\section*{Solution key: equivalent constant voltage of a breakdown mission profile}

\subsection*{Question and premises}

The gate oxide of a charge-pump transistor in a flash memory carries $V_a =$ 9~V while the pump is active and $V_s =$ 7~V in standby. The pump is active for a fraction $f_a =$ 0.001 of the time, that is 0.1\%, and $f_s = 1 - f_a$. The required scale life is 3 × 10⁸~s. Find the constant voltage that ages the oxide equally fast, and decide whether the requirement is met.

Voltages are magnitudes of one polarity, and temperature and gate area are the same in both states. The scale life at constant voltage follows a power law,
\begin{equation}
\eta(V) = \eta_a \left(\frac{V}{V_a}\right)^{-n}, \qquad \eta_a = \eta(V_a). \label{eq:life}
\end{equation}
The model uses an assumed exponent $n =$ 40 and an assumed scale life $\eta_a =$ 2 × 10⁵~s at the active voltage.

Damage adds as time over scale life, without recovery and without regard to order. If $t_i$ is the time spent at $V_i$, the damage $D$ and the failed fraction $F$ are
\begin{equation}
D = \sum_i \frac{t_i}{\eta(V_i)}, \qquad F = 1 - \exp\left(-D^{\beta}\right), \label{eq:damage}
\end{equation}
with one Weibull shape parameter $\beta > 0$ for all voltages. The scale life of a profile is the time at which $D = 1$, where $F = 1 - 1/e$. The states alternate in short cycles, so that $t_i = f_i t$ is taken to hold at every elapsed time $t$.

\subsection*{Wrong attempt (wrong from its second equation; 0 marks)}

``Damage accumulates in time, so the voltage may be averaged over time first:
\begin{equation}
\bar V = f_a V_a + f_s V_s . \label{eq:mean}
\end{equation}
The oxide then ages as if it were held at $\bar V$:
\begin{equation}
D = \frac{t}{\eta(\bar V)} . \label{eq:faulty}
\end{equation}
Setting $D = 1$ gives the life
\begin{equation}
t_{\mathrm{wrong}} = \eta_a \left(\frac{V_a}{\bar V}\right)^{n} . \label{eq:wrong}
\end{equation}
The average is 7.002~V and the life is 4.59 × 10⁹~s. The requirement is met.''

\subsection*{Symptom (2 marks)}

Count the damage of the active state alone. After a time $t$ it amounts to $f_a t/\eta_a$, and standby adds a positive amount to it. The total therefore reaches 1 before the active part does, and the true life obeys
\begin{equation}
t_{\mathrm{life}} < \frac{\eta_a}{f_a} . \label{eq:cap}
\end{equation}
This bound is 2.00 × 10⁸~s. The life claimed in the wrong attempt exceeds it by a factor of 23.0. At the claimed life the active state alone would have used up the oxide's scale life that many times over.

\subsection*{Faulty line (2 marks)}

The average in (\ref{eq:mean}) is correct as arithmetic. The fault is (\ref{eq:faulty}), which puts the damage rate at the average voltage in place of the average damage rate. By (\ref{eq:life}) the rate $1/\eta(V)$ is proportional to $V^n$, so the line amounts to replacing $\sum_i f_i V_i^n$ by $\left(\sum_i f_i V_i\right)^n$.

The sign of the error follows from the tangent to $V^n$ at $\bar V$. For $n > 1$ and $V > 0$ the second derivative $n(n-1)V^{n-2}$ is positive, so the curve lies on or above its tangent:
\begin{equation}
V_i^n \ge \bar V^n + n \bar V^{\,n-1}(V_i - \bar V), \label{eq:tangent}
\end{equation}
with equality at $V_i = \bar V$ alone. Multiply by $f_i$ and sum. The linear term vanishes because $\sum_i f_i (V_i - \bar V) = 0$, which leaves
\begin{equation}
\sum_i f_i V_i^n > \bar V^n \label{eq:jensen}
\end{equation}
whenever two different voltages have non-zero time fractions. The time-averaged voltage then underestimates the damage and overestimates the life.

\subsection*{Mended derivation (5 marks)}

Insert $t_i = f_i t$ and (\ref{eq:life}) into the damage sum (\ref{eq:damage}):
\begin{equation}
D = \frac{t}{\eta_a V_a^n} \sum_i f_i V_i^n . \label{eq:profile}
\end{equation}
At a constant voltage $V_{\mathrm{eff}}$ the damage after the same time is
\begin{equation}
D = \frac{t}{\eta(V_{\mathrm{eff}})} = \frac{t}{\eta_a V_a^n}\, V_{\mathrm{eff}}^n . \label{eq:constant}
\end{equation}
The two agree at every $t$ if and only if $V_{\mathrm{eff}}^n = \sum_i f_i V_i^n$, hence
\begin{equation}
V_{\mathrm{eff}} = \left( \sum_i f_i V_i^n \right)^{1/n} . \label{eq:result}
\end{equation}
For the two states of the pump transistor, with $V_a$ taken out of the bracket,
\begin{equation}
V_{\mathrm{eff}} = V_a \left[ f_a + f_s \left(\frac{V_s}{V_a}\right)^{n} \right]^{1/n}, \qquad
t_{\mathrm{life}} = \eta_a \left(\frac{V_a}{V_{\mathrm{eff}}}\right)^{n} . \label{eq:two}
\end{equation}
The equivalent voltage is 7.581~V and the scale life is 1.92 × 10⁸~s. This life respects the bound (\ref{eq:cap}) and falls short of the required 3 × 10⁸~s. The requirement is not met.

The same verdict follows on the voltage scale. The constant voltage that would just give the required life $t_{\mathrm{req}}$ is
\begin{equation}
V_{\mathrm{lim}} = V_a \left(\frac{\eta_a}{t_{\mathrm{req}}}\right)^{1/n}, \label{eq:limit}
\end{equation}
which is 7.496~V. The equivalent voltage lies above this limit, while the time average lies below it.

\subsection*{Size of the error (3 marks)}

Dividing (\ref{eq:wrong}) by the life in (\ref{eq:two}) gives the factor by which the wrong attempt overestimates the life. With $r = V_a/V_s$,
\begin{equation}
\frac{t_{\mathrm{wrong}}}{t_{\mathrm{life}}} = \left(\frac{V_{\mathrm{eff}}}{\bar V}\right)^{n} = \frac{f_s + f_a r^n}{\left(f_s + f_a r\right)^n} . \label{eq:error}
\end{equation}
In this model the factor is 23.9. It comes from a voltage error $V_{\mathrm{eff}} - \bar V$ of 0.579 V, raised to a large effect by the exponent $n$.

The division of (\ref{eq:wrong}) by the life in (\ref{eq:two}) is illustrated by plotting both lives against the active fraction $f_a$, with $V_a =$ 9~V, $V_s =$ 7~V, $n =$ 40 and $\eta_a =$ 2 × 10⁵~s held fixed. The vertical gap between the curves on the logarithmic scale is the factor (\ref{eq:error}), which closes towards both ends, where one state takes up nearly all the time. At the pump's active fraction the required life lies between the two curves, so the error reverses the verdict.

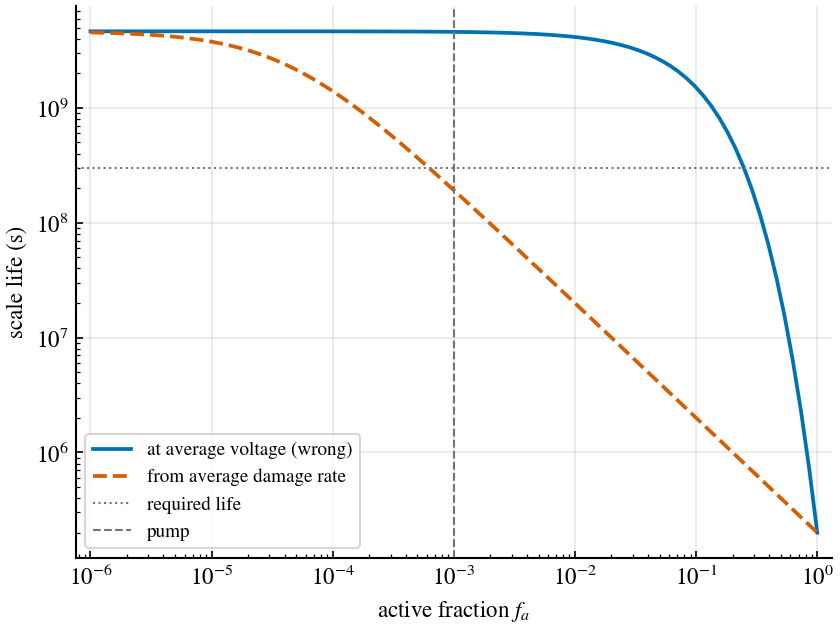

The factor applies to every failed fraction, not just to the scale life. Solving (\ref{eq:damage}) for the time at which a fraction $F$ has failed gives
\begin{equation}
t_F = \eta(V_{\mathrm{eff}}) \left[-\ln(1-F)\right]^{1/\beta} , \label{eq:quantile}
\end{equation}
and the bracket cancels when the lives at $\bar V$ and $V_{\mathrm{eff}}$ are compared at equal $F$ and $\beta$.

The share of the damage done in the active state is
\begin{equation}
s_a = \frac{f_a V_a^n}{f_a V_a^n + f_s V_s^n} , \label{eq:share}
\end{equation}
which is 95.9\%, although the state takes up 0.1\% of the time. Setting $s_a = 1/2$ gives the active fraction at which both states do equal damage:
\begin{equation}
f_{1/2} = \frac{1}{1 + r^n} . \label{eq:half}
\end{equation}
Its value here is 4.31 × 10⁻⁵. The pump's active fraction is larger, so the rare high-voltage state dominates the breakdown damage.